# Memory capacity of one spin-torque oscillator amplitude

**Student:** The amplitude of an oscillator is a single real number. What does it mean to say that it recalls an input applied several steps ago, and why should all its recalls add up to at most one?

**Lecturer:** We need an equation of motion, a way of driving and reading the oscillator, and a definition of recall. Take a vortex oscillator, and let $s$ be the radius of the core's orbit in units of the disk radius. Our first premise is that, averaged over a gyration, damping shrinks the orbit at the rate $\Gamma_G(1+Qs^2)$, while spin-transfer torque expands it at the rate $\Gamma_G I/I_c$. Here $I$ is the current, $I_c$ is the threshold current, and $\Gamma_G$ and $Q$ are positive constants. Neither rate depends on the phase of the gyration, so the amplitude has an equation of its own:

$$\frac{ds}{dt}=\Gamma_G\left(\frac{I}{I_c}-1-Qs^2\right)s. \tag{1}$$

At a constant bias $I_0>I_c$ the bracket vanishes at a steady amplitude $s_0$, which we take to lie inside the disk. That amplitude and a rate $\Gamma_p$ are given by

$$s_0^2=\frac{I_0/I_c-1}{Q},\qquad \Gamma_p=\Gamma_G\left(\frac{I_0}{I_c}-1\right).$$

**Student:** Equation (1) is nonlinear, and the current multiplies the amplitude. How do you separate the effect of one input from that of the others?

**Lecturer:** By restricting the size of the inputs. Define a dimensionless input $u$ and a relative amplitude deviation $x$ through

$$I=I_0+(I_0-I_c)\,u,\qquad s=s_0(1+x).$$

The bracket in (1) becomes $(I_0/I_c-1)\,[1+u-(1+x)^2]$, and therefore

$$\frac{dx}{dt}=\Gamma_p(1+x)(u-2x-x^2)=\Gamma_p\left(u-2x+ux-3x^2-x^3\right).$$

The second premise is $|u|\ll1$ and $|x|\ll1$, and we keep the terms of first order. The third is that thermal agitation adds a white random force $f(t)$ of zero mean and constant strength $D$, independent of the input. With angle brackets for ensemble averages, the model is

$$\frac{dx}{dt}=-2\Gamma_p x+\Gamma_p u(t)+f(t),\qquad \langle f(t)f(t')\rangle=2D\,\delta(t-t'). \tag{2}$$

**Student:** The rate is $2\Gamma_p$. Shouldn't that be the rate for the power, with the amplitude relaxing half as fast?

**Lecturer:** Both relax toward a nonzero steady value. The power is proportional to $s^2=s_0^2(1+2x+x^2)$, so its relative deviation is $2x$ to first order, and it decays at the same rate as $x$. Our convention for the amplitude relaxation time is

$$\tau=\frac{1}{2\Gamma_p}.$$

## From the inputs to one readout

**Student:** What are the inputs, and when do you read the amplitude?

**Lecturer:** The fourth premise is that the input is held at the value $u_n$ during the interval $(n-1)T<t\le nT$. The $u_n$ are independent and identically distributed, with zero mean and variance $\sigma^2$, so that

$$\langle u_nu_k\rangle=\sigma^2\delta_{nk}. \tag{3}$$

The sequence began in the remote past, so the initial condition has decayed. The fifth premise is that we take one instantaneous reading at the end of each interval,

$$y_n=x(nT)+\varepsilon_n.$$

The reading error $\varepsilon_n$ has zero mean and variance $\sigma_\varepsilon^2$, and it is independent of the inputs and of $f$.

Now multiply (2) by $e^{2\Gamma_pt}$ and integrate from the remote past to $nT$. In terms of the elapsed time $\theta=nT-t$,

$$x(nT)=\int_0^\infty e^{-2\Gamma_p\theta}\left[\Gamma_p\,u(nT-\theta)+f(nT-\theta)\right]d\theta.$$

The input $u_{n-k}$ occupies the range $kT\le\theta<(k+1)T$, so its weight is

$$\Gamma_p\int_{kT}^{(k+1)T}e^{-2\Gamma_p\theta}\,d\theta=b\,a^k,\qquad a=e^{-2\Gamma_pT},\qquad b=\frac{1-a}{2}.$$

Call the integral over the random force $\xi_n$. The reading is then

$$y_n=b\sum_{k=0}^{\infty}a^k\,u_{n-k}+\xi_n+\varepsilon_n. \tag{4}$$

Since $0<a<1$, every past input is present, with a weight that falls by the factor $a$ at each step back. The term $k=0$ belongs to the input whose interval has just ended.

**Student:** Then which part of (4) is the signal? If I want one particular input, all the others are in my way.

**Lecturer:** By convention the signal is the whole input-driven sum, and the interference between inputs will appear in the recall. By (3) the cross terms in the square of that sum average to zero, which leaves a geometric series:

$$V_s=b^2\sigma^2\sum_{k=0}^\infty a^{2k}=\frac{b^2\sigma^2}{1-a^2}. \tag{5}$$

The noise is $\xi_n+\varepsilon_n$. In $\langle\xi_n^2\rangle$ the delta function of (2) removes one of the two time integrals, giving

$$\langle\xi_n^2\rangle=2D\int_0^\infty e^{-4\Gamma_p\theta}\,d\theta=\frac{D}{2\Gamma_p}.$$

Variances of independent terms add. The noise variance, the signal-to-noise variance ratio and the variance of the reading are therefore

$$V_N=\frac{D}{2\Gamma_p}+\sigma_\varepsilon^2,\qquad S=\frac{V_s}{V_N},\qquad \langle y_n^2\rangle=V_s+V_N. \tag{6}$$

## Recall and capacity

**Student:** You still have not defined recall.

**Lecturer:** That is the sixth premise. We estimate $u_{n-d}$, the input at delay $d$, by a multiple $w\,y_n$ of the single reading, with a separate weight $w$ for each delay. Both quantities have zero mean, so a constant offset would add its square to the mean square error, and we set it to zero. Writing $c_d=\langle y_nu_{n-d}\rangle$, we expand the error and complete the square:

$$E(w)=\left\langle(u_{n-d}-w\,y_n)^2\right\rangle=\sigma^2-\frac{c_d^2}{\langle y_n^2\rangle}+\langle y_n^2\rangle\left(w-\frac{c_d}{\langle y_n^2\rangle}\right)^2.$$

The minimum lies at $w=c_d/\langle y_n^2\rangle$. The recall $m_d$ is the fraction of the input variance that this best estimate removes:

$$m_d=1-\frac{E_{\min}}{\sigma^2}=\frac{c_d^2}{\sigma^2\langle y_n^2\rangle}. \tag{7}$$

It is zero when the reading does no better than guessing the mean, and one when the error vanishes. The memory capacity $C$ is the sum of $m_d$ over all $d\ge0$.

To find $c_d$, multiply (4) by $u_{n-d}$ and average. The noise drops out because it is independent of the inputs, and (3) selects the term $k=d$. Hence $c_d=b\,a^d\sigma^2$, and (7) becomes

$$m_d=\frac{b^2\sigma^2a^{2d}}{V_s+V_N}.$$

Equation (5) gives $b^2\sigma^2=(1-a^2)V_s$. Substituting this and dividing numerator and denominator by $V_N$, we obtain

$$\boxed{m_d=(1-a^2)\,a^{2d}\,\frac{S}{1+S}},\qquad a=e^{-2\Gamma_pT}. \tag{8}$$

The factor $(1-a^2)a^{2d}$ is the share of the signal variance that belongs to the wanted input, and it accounts for the interference you asked about. The factor $S/(1+S)$ is the share of the reading's variance that is signal. Because $\sum_{d\ge0}a^{2d}=1/(1-a^2)$, the first factors add up to one, and

$$\boxed{C=\sum_{d=0}^\infty m_d=\frac{S}{1+S}\le1}. \tag{9}$$

The capacity tends to one as the noise variance tends to zero. Also, $a^{2d}=e^{-2dT/\tau}$, so recall decays with the delay time $dT$ on the scale $\tau/2$.

**Student:** I object to your treatment of the noise. The thermal part passes through the same relaxation as the signal, so successive $\xi_n$ are correlated. Where did that correlation go?

**Lecturer:** The estimate uses one reading, and (7) contains just two moments of it: its variance and its covariance with an input. Neither involves a product of noise values from different readings. Thermal noise and reading error therefore enter through their total variance $V_N$.

## What the bound means

**Student:** Then the bound of one could be a product of the linearization. Couldn't the terms you dropped raise the sum above one?

**Lecturer:** They cannot. Let $z$ be any single reading with finite, nonzero variance and with its mean subtracted, however nonlinearly it depends on the inputs. Put $g_d=\langle z\,u_{n-d}\rangle$. A mean square is nonnegative, so (3) gives, for any $K$,

$$0\le\left\langle\left(z-\sum_{d=0}^{K}\frac{g_d}{\sigma^2}\,u_{n-d}\right)^2\right\rangle=\langle z^2\rangle-2\sum_{d=0}^K\frac{g_d^2}{\sigma^2}+\sum_{d=0}^K\frac{g_d^2}{\sigma^2}.$$

Divide by $\langle z^2\rangle$ and compare with (7): the recalls of $z$ up to delay $K$ add up to at most one, for every $K$. This is Bessel's inequality. The profile (8) needs the linear dynamics, whereas the bound follows from uncorrelated inputs and linear estimation from one number.

**Student:** But a real number has infinitely many digits. Without noise I should be able to store a whole sequence in it.

**Lecturer:** You can, if you give up linear estimation. Take $u_n=\pm\sigma$, no noise, and $a<1/2$. In $y_n/b$ the older inputs together contribute at most $\sigma a/(1-a)<\sigma$ in magnitude, so the sign of $y_n$ is the sign of $u_n$. The remainder $(y_n/b-u_n)/a$ has the same form and starts with $u_{n-1}$, so repeating the step recovers every input. That decoder applies a different nonlinear function to the reading for each delay, which violates the sixth premise.

## Choosing the hold time

**Student:** Equation (9) does not contain $a$. So I can shorten $T$, push $a$ toward one, and spread the same capacity over as many steps as I like.

**Lecturer:** That requires holding $S$ fixed, and $S$ depends on $T$. Insert $b=(1-a)/2$ into (5):

$$S=S_0\,\frac{1-a}{1+a}=S_0\tanh(\Gamma_pT),\qquad S_0=\frac{\sigma^2}{4V_N}. \tag{10}$$

The noise variance (6) is independent of $T$. At fixed input variance and fixed nonzero noise, $S$ and $C$ therefore tend to zero as $T\to0$. They increase with $T$, and $C$ tends to $S_0/(1+S_0)$ as $T\to\infty$.

**Student:** Then I should hold each input for as long as possible.

**Lecturer:** In that limit $a\to0$, and (8) puts the whole capacity into $d=0$. The capacity for earlier inputs is

$$C_{\rm past}=\sum_{d=1}^\infty m_d=a^2C=\frac{S_0\,a^2(1-a)}{S_0+1-(S_0-1)a},$$

which vanishes at both $a=0$ and $a=1$. Its derivative is

$$\frac{dC_{\rm past}}{da}=\frac{2S_0\,a\,q(a)}{[S_0+1-(S_0-1)a]^2},\qquad q(a)=(S_0-1)a^2-(2S_0+1)a+S_0+1.$$

The polynomial $q$ has degree at most two, with $q(0)=S_0+1>0$ and $q(1)=-1$. It thus changes sign once between these points, and that root is the maximum:

$$a_*=\frac{2(S_0+1)}{2S_0+1+\sqrt{4S_0+5}},\qquad T_*=-\tau\ln a_*. \tag{11}$$

Equations (8) to (11) hold under our six premises: the amplitude equation above threshold, small deviations, additive noise independent of the input, independent inputs held for equal times, one reading at the end of the interval, and linear estimation from that reading.

## A numerical illustration

**Student:** What does this give for an FeB vortex oscillator?

**Lecturer:** We represent it by a model with assumed parameters, so the results are the model's. Assume an amplitude relaxation time of 200 ns, which means that $\Gamma_p$ is 2.50 per microsecond, and assume a bias of 2 times the threshold current. Let the current step up or down from $I_0$, with equal probability, by an assumed fraction 0.05 of $I_0$. The definition of $u$ then makes $\sigma$ equal to 0.10.

For the noise, assume a standard deviation of 0.01 for the thermal part $\xi_n$ and of 0.005 for the reading error, both relative to the steady amplitude. By (10), $S_0$ is 20, so $C$ stays below 0.952 at every hold time. By (11), $a_*$ is 0.836 and $T_*$ is 35.7 ns. Equations (8) to (10) give the following values at $T_*$ and at three other hold times.

| $T$ (ns) | $a$ | $S$ | $m_0$ | $m_1$ | $m_2$ | $C$ | $C_{\rm past}$ |
|---|---|---|---|---|---|---|---|
| 20 | 0.905 | 0.999 | 0.0906 | 0.0742 | 0.0607 | 0.500 | 0.409 |
| 35.7 | 0.836 | 1.78 | 0.193 | 0.135 | 0.0942 | 0.641 | 0.448 |
| 100 | 0.607 | 4.90 | 0.525 | 0.193 | 0.0710 | 0.830 | 0.306 |
| 400 | 0.135 | 15.2 | 0.921 | 0.0169 | 3.09 × 10⁻⁴ | 0.938 | 0.0172 |

**Student:** So the row with the largest capacity has the least memory of earlier inputs.

**Lecturer:** Yes. At 400 ns the capacity is 0.938, but 98.2 percent of it belongs to the input that has just ended. At 35.7 ns the capacity is lower, 0.641, and the earlier inputs receive 0.448, the most that any hold time gives them in this model.

The capacity $C$ rises with the hold time toward 0.952, while $C_{\rm past}$ peaks at $T_*$ and then falls to zero as the recall $m_0$ of the latest input takes over. The curves show $C$ and these two parts of it against $T$, from (8) to (10), with $\tau$ fixed at 200 ns and $S_0$ at 20.

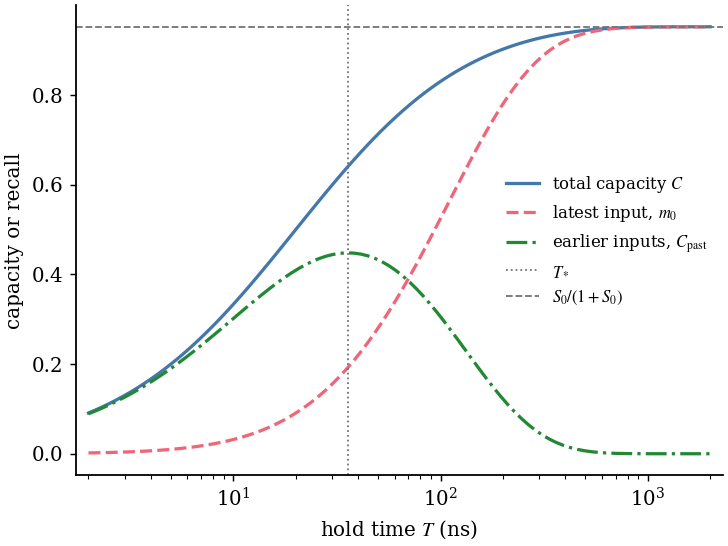

